# Square-root growth of a resonant hot spot in a hydroxide bed

**Problem.** Nitrogen carrying boron trichloride flows through an adiabatic packed bed of a hydroxide. The reaction front and the thermal front travel at the same speed. Show that the bed has no steady temperature peak, and that the peak temperature rise after time $t$ is

$$\Delta T_{\text{peak}}=\frac{u\,c_0\,|\Delta H|}{C_b}\sqrt{\frac{t}{\pi\alpha}} .$$

Then evaluate it for a model bed.

## 1. Premises and conventions

The coordinate $x$ points along the flow. All fluxes refer to the full cross-section of the bed.

| Symbol | Meaning |
|---|---|
| $u$ | superficial gas velocity at inlet temperature and pressure |
| $c_0$ | moles of BCl₃ per volume of inlet gas |
| $C_g$ | heat capacity of the carrier gas per volume of inlet gas |
| $C_b$ | heat capacity per volume of bed |
| $q_b$ | moles of BCl₃ bound per volume of bed on full conversion |
| $\lvert\Delta H\rvert$ | heat released per mole of BCl₃ bound |
| $\lambda$ | effective axial thermal conductivity of the bed |
| $\alpha=\lambda/C_b$ | axial thermal diffusivity |
| $\theta=T-T_0$ | temperature rise above the common initial and feed temperature $T_0$ |

The premises are these.

1. **One dimension, no wall loss.** Temperature depends on $x$ and $t$ alone, and the wall is adiabatic.
2. **Local equilibrium.** Gas and solid have the same temperature at each $x$.
3. **Sharp front.** BCl₃ is bound completely in a zone of zero thickness. The bed is spent behind it and fresh ahead of it.
4. **No gaseous product.** The model reaction is $2\,\mathrm{BCl_3}+3\,\mathrm{M(OH)_2}\to 3\,\mathrm{MCl_2}+2\,\mathrm{B(OH)_3}$, where M is a divalent metal and both products stay in the bed. No other reaction or phase change occurs.
5. **No storage in the voids.** The BCl₃ and the heat held by the gas between the grains are set to zero.
6. **Constant properties.** $C_b$, $\lambda$, $q_b$, $|\Delta H|$ and the molar heat capacity of the carrier are constants. The heat capacity of BCl₃ is set to zero at first, and Section 8 restores it.
7. **Long bed.** At $t=0$ the front stands at $x=0$ in a bed that an earlier run has partly spent and that has since cooled to $T_0$. Spent bed extends far upstream and fresh bed far downstream, and both are treated as infinite.

By premises 4 and 5 the molar flux of carrier gas is the same at each $x$. Its heat-capacity flux $uC_g$ is therefore uniform, even where the gas is hot and has expanded.

## 2. Speed of the reaction front

Let the front move at speed $v$. In a time $dt$ it converts a bed length $v\,dt$, which binds $q_b v\,dt$ moles of BCl₃ per unit area. The feed delivers $u c_0\,dt$ moles per unit area in that time. Nothing is stored in the voids and nothing passes the front, so the two amounts are equal:

$$v=\frac{u c_0}{q_b}. \tag{1}$$

The heat released at the front per unit area and time is

$$S=q_b v\,|\Delta H|=u c_0|\Delta H| . \tag{2}$$

This rate is constant in time.

## 3. Energy balance in the bed

The heat flux along $x$ is the sum of a convective and a conductive part,

$$J=uC_g\,\theta-\lambda\,\frac{\partial\theta}{\partial x}.$$

The heat stored per volume is $C_b\theta$. Its rate of change equals $-\partial J/\partial x$ plus the heat released at the front, so

$$C_b\frac{\partial\theta}{\partial t}+uC_g\frac{\partial\theta}{\partial x}
=\lambda\frac{\partial^2\theta}{\partial x^2}+S\,\delta(x-vt). \tag{3}$$

Without conduction and without a source, (3) carries any temperature profile along at the speed

$$v_T=\frac{uC_g}{C_b}, \tag{4}$$

which is the speed of the thermal front.

## 4. The frame of the reaction front

Let $\xi=x-vt$. At fixed $x$ the chain rule gives

$$\left.\frac{\partial}{\partial t}\right|_x=\left.\frac{\partial}{\partial t}\right|_\xi-v\frac{\partial}{\partial\xi},
\qquad \frac{\partial}{\partial x}=\frac{\partial}{\partial\xi}.$$

Insert this in (3) and divide by $C_b$:

$$\frac{\partial\theta}{\partial t}+w\frac{\partial\theta}{\partial\xi}
=\alpha\frac{\partial^2\theta}{\partial\xi^2}+\frac{S}{C_b}\,\delta(\xi),
\qquad w=v_T-v. \tag{5}$$

The drift speed $w$ is the rate at which the flow carries heat away from the front. By (1) and (4),

$$w=u\left(\frac{C_g}{C_b}-\frac{c_0}{q_b}\right).$$

For $u>0$ it vanishes precisely when

$$\frac{c_0}{q_b}=\frac{C_g}{C_b}. \tag{6}$$

This is the resonance condition. Under it, (5) becomes the equation of pure heat conduction with a source at rest:

$$\frac{\partial\theta}{\partial t}=\alpha\frac{\partial^2\theta}{\partial\xi^2}+\frac{S}{C_b}\,\delta(\xi),
\qquad \theta(\xi,0)=0. \tag{7}$$

**No steady peak.** Suppose (7) had a bounded steady solution. Away from $\xi=0$ its second derivative would vanish, so it would be a straight line on each side. Boundedness on an infinite bed would force both slopes to zero. Integrating (7) across $\xi=0$, however, requires the slope to change by $-S/\lambda$, which is not zero. The supposition is false, and no bounded steady profile exists.

## 5. Solution at resonance

The function

$$G(\xi,s)=\frac{1}{\sqrt{4\pi\alpha s}}\,\exp\!\left(-\frac{\xi^2}{4\alpha s}\right)$$

satisfies $\partial G/\partial s=\alpha\,\partial^2G/\partial\xi^2$ for $s>0$. Its integral over $\xi$ is 1, and it contracts to $\delta(\xi)$ as $s\to0$. It therefore describes the spread of a unit pulse after a time $s$.

The source in (7) is a succession of pulses. The pulse released during $ds$, at a time $s$ before the present, has strength $(S/C_b)\,ds$. Equation (7) is linear, so the contributions add (Duhamel's principle):

$$\theta(\xi,t)=\frac{S}{C_b}\int_0^t\frac{1}{\sqrt{4\pi\alpha s}}\,
\exp\!\left(-\frac{\xi^2}{4\alpha s}\right)ds. \tag{8}$$

**Place of the peak.** For each $s>0$ the exponential is at most 1, and it equals 1 at $\xi=0$ alone. The integral is thus largest at $\xi=0$, and the peak sits on the reaction front.

**Height of the peak.** At $\xi=0$,

$$\theta(0,t)=\frac{S}{C_b}\,\frac{1}{\sqrt{4\pi\alpha}}\int_0^t s^{-1/2}\,ds
=\frac{S}{C_b}\,\frac{2\sqrt t}{2\sqrt{\pi\alpha}}
=\frac{S}{C_b}\sqrt{\frac{t}{\pi\alpha}} .$$

With $S$ from (2) this is the required result:

$$\boxed{\;\Delta T_{\text{peak}}(t)=\frac{u c_0|\Delta H|}{C_b}\sqrt{\frac{t}{\pi\alpha}}\;} \tag{9}$$

Within the premises the peak grows without bound. Four times the duration gives twice the rise.

## 6. Profile and heat check

Write $a=\xi^2/(4\alpha)$ and integrate (8) by parts, with $2\sqrt s$ as the integral of $s^{-1/2}$:

$$\int_0^t s^{-1/2}e^{-a/s}ds=2\sqrt t\,e^{-a/t}-2a\int_0^t s^{-3/2}e^{-a/s}ds .$$

In the last integral set $p=\sqrt{a/s}$. Then $s^{-3/2}ds=-(2/\sqrt a)\,dp$, and

$$\int_0^t s^{-3/2}e^{-a/s}ds=\frac{2}{\sqrt a}\int_{\sqrt{a/t}}^{\infty}e^{-p^2}dp
=\sqrt{\frac{\pi}{a}}\;\mathrm{erfc}\sqrt{\frac at}.$$

Division by $\sqrt{4\pi\alpha}$ and multiplication by $S/C_b$ give

$$\theta(\xi,t)=\frac{S}{C_b}\left[\sqrt{\frac{t}{\pi\alpha}}\;e^{-\xi^2/(4\alpha t)}
-\frac{|\xi|}{2\alpha}\,\mathrm{erfc}\frac{|\xi|}{2\sqrt{\alpha t}}\right]. \tag{10}$$

For $\xi>0$ the two terms with an exponential cancel on differentiation, which leaves

$$\frac{\partial\theta}{\partial\xi}=-\frac{S}{2\lambda}\,\mathrm{erfc}\frac{\xi}{2\sqrt{\alpha t}} . \tag{11}$$

The profile falls steadily away from the front. At $\xi\to0^+$ the conductive flux $-\lambda\,\partial\theta/\partial\xi$ is $S/2$. By symmetry, half of the reaction heat flows to each side.

The stored heat follows from (8), because $G$ has unit integral over $\xi$:

$$C_b\int_{-\infty}^{\infty}\theta\,d\xi=S\int_0^t ds=St .$$

All the heat released since $t=0$ is in the bed, as an adiabatic bed requires.

## 7. What resonance changes

For $w\neq0$ each pulse in (5) also drifts by $ws$, so $\xi$ in $G$ is replaced by $\xi-ws$. At the front,

$$\theta(0,t)=\frac{S}{C_b}\int_0^t\frac{e^{-w^2s/(4\alpha)}}{\sqrt{4\pi\alpha s}}\,ds .$$

Set $p=|w|\sqrt s/(2\sqrt\alpha)$, so that $ds/\sqrt s=(4\sqrt\alpha/|w|)\,dp$. The integral becomes an error function:

$$\theta(0,t)=\frac{S}{C_b|w|}\,\mathrm{erf}(z),\qquad z=\frac{|w|\sqrt t}{2\sqrt\alpha}. \tag{12}$$

Two limits follow.

- **Late times at fixed $w\neq0$.** Here $\mathrm{erf}(z)\to1$, and the front temperature rise settles at $S/(C_b|w|)$.
- **Approach to resonance at fixed $t$.** Here $\mathrm{erf}(z)\to2z/\sqrt\pi$. The factor $|w|$ cancels and (9) returns.

The steady level $S/(C_b|w|)$ diverges as $w\to0$, in agreement with the absence of a steady state in Section 4. Dividing (12) by (9) gives the effect of a mismatch at equal $S$:

$$\frac{\theta(0,t)}{\Delta T_{\text{peak}}(t)}=\frac{\sqrt\pi\,\mathrm{erf}(z)}{2z}. \tag{13}$$

When does a mismatch of the front speeds end the square-root growth? The plot shows the temperature rise at the front from (12) and from (9), both divided by the steady level $S/(C_b|w|)$, against $z^2=w^2t/(4\alpha)$, with $S$, $C_b$, $w$ and $\alpha$ held fixed. The curves run together for $z^2\ll1$ and part as $z^2$ approaches 1; beyond that, (12) levels off while (9) keeps rising.

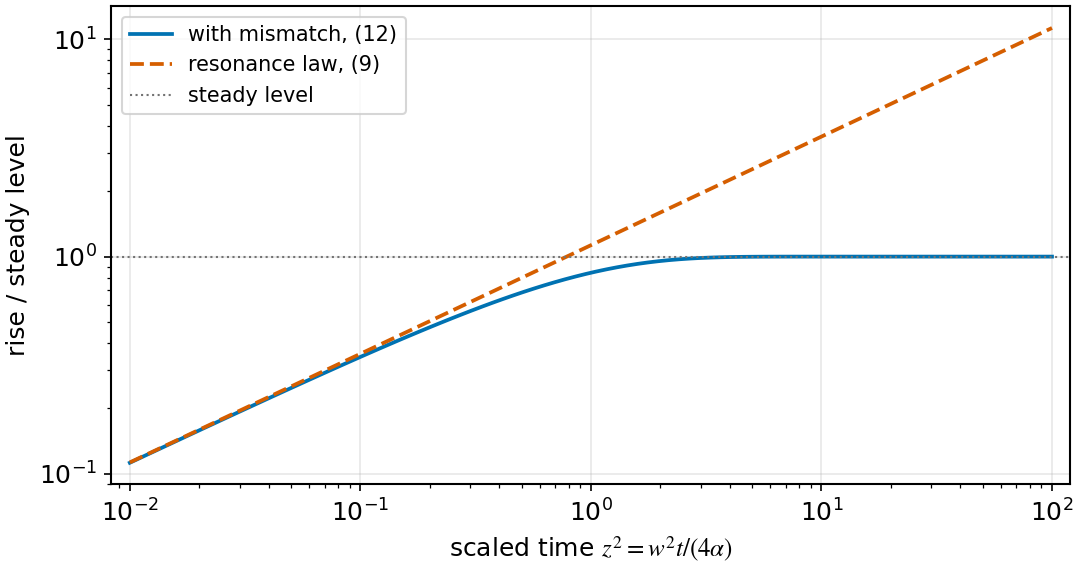

## 8. Heat capacity of the boron trichloride

In a rich purge the reactant itself carries heat. Let its molar heat capacity be $\kappa$, with the same value in the gas and in the bound state. By Kirchhoff's law $|\Delta H|$ is then independent of temperature. The two sides of the front now differ:

| | heat-capacity flux of gas | heat capacity of bed |
|---|---|---|
| upstream, spent | $u(C_g+c_0\kappa)$ | $C_b+q_b\kappa$ |
| downstream, fresh | $uC_g$ | $C_b$ |

In the frame of the front, the convective coefficient upstream is

$$u(C_g+c_0\kappa)-v(C_b+q_b\kappa)=(uC_g-vC_b)+\kappa(uc_0-vq_b).$$

The second bracket vanishes by (1), and the first vanishes under (6). Condition (6) thus removes convection on both sides at once, and conduction alone takes up the heat $S$.

Take equal $\lambda$ on the two sides. By Section 6, a uniform half-space of heat capacity $C$ that receives a constant flux $F$ behaves like one half of a full bed with source $2F$. Its surface temperature rise is

$$\theta_s=\frac{2F}{C}\sqrt{\frac{t\,C}{\pi\lambda}}=\frac{2F\sqrt{t/\pi}}{\sqrt{\lambda C}} .$$

The two half-spaces share one surface temperature, so each flux is $F=\theta_s\sqrt{\lambda C}/(2\sqrt{t/\pi})$ with its own $C$. The fluxes add up to $S$, which gives

$$\theta_s=\frac{2S\sqrt{t/\pi}}{\sqrt{\lambda(C_b+q_b\kappa)}+\sqrt{\lambda C_b}}
=\Delta T_{\text{peak}}\;\frac{2}{1+\sqrt{1+q_b\kappa/C_b}} . \tag{14}$$

The square-root growth is unchanged. The prefactor is lower for $\kappa>0$, and (9) is recovered for $\kappa=0$.

## 9. Numerical illustration: a rich purge on a hydroxide bed

**Data.** A purge of BCl₃ in nitrogen enters at 300 K and 10⁵ Pa with $u=$ 1 mm/s for 3600 s. The gas mixture is treated as ideal, and the carrier has the assumed molar heat capacity $c_m=\tfrac72R$ of a rigid diatomic gas. The model bed has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $q_b$ | 3000 mol/m³ |
| $C_b$ | 10⁶ J/(m³ K) |
| $\lambda$ | 0.3 W/(m K) |
| $\lvert\Delta H\rvert$ | 400 kJ/mol |
| $\kappa$ | 60 J/(mol K) |

The results below belong to this model bed.

**Resonant composition.** The total gas concentration is $n=p/(RT_0)=$ 40.1 mol/m³, and the carrier contributes $C_g=(n-c_0)c_m$. Insert this in (6) and solve for $c_0$:

$$c_0=\frac{q_b\,n\,c_m}{C_b+q_b c_m}.$$

This gives $c_0=$ 3.22 mol/m³, a BCl₃ mole fraction of 8.03 %. The carrier heat capacity is $C_g=$ 1070 J/(m³ K).

**Front.** By (1), $v=$ 1.07 µm/s, so the front advances 3.86 mm during the purge. By (2), it releases $S=$ 1290 W/m².

**Peak.** The diffusivity is $\alpha=\lambda/C_b=$ 3.00 × 10⁻⁷ m²/s. Equation (9) gives

$\Delta T_{\text{peak}}=$ **79.6 K**.

**Reactant heat capacity.** The factor in (14) is 0.959, which lowers the rise to 76.3 K.

**Length of the bed.** At 200 mm from the front, profile (10) gives a rise of 0.356 mK. The heated zone of the infinite-bed solution thus lies within this distance on either side, to that accuracy.

**Sensitivity to tuning.** Let the two front speeds differ by a fraction 0.1 of $v$, at equal $S$ and with $\kappa=0$. By (13), the temperature rise at the front after 3600 s is then lower than (9) by a fraction 1.2 × 10⁻⁵. For this purge the growth law does not depend on a precise match of the speeds; the match decides whether the growth later levels off.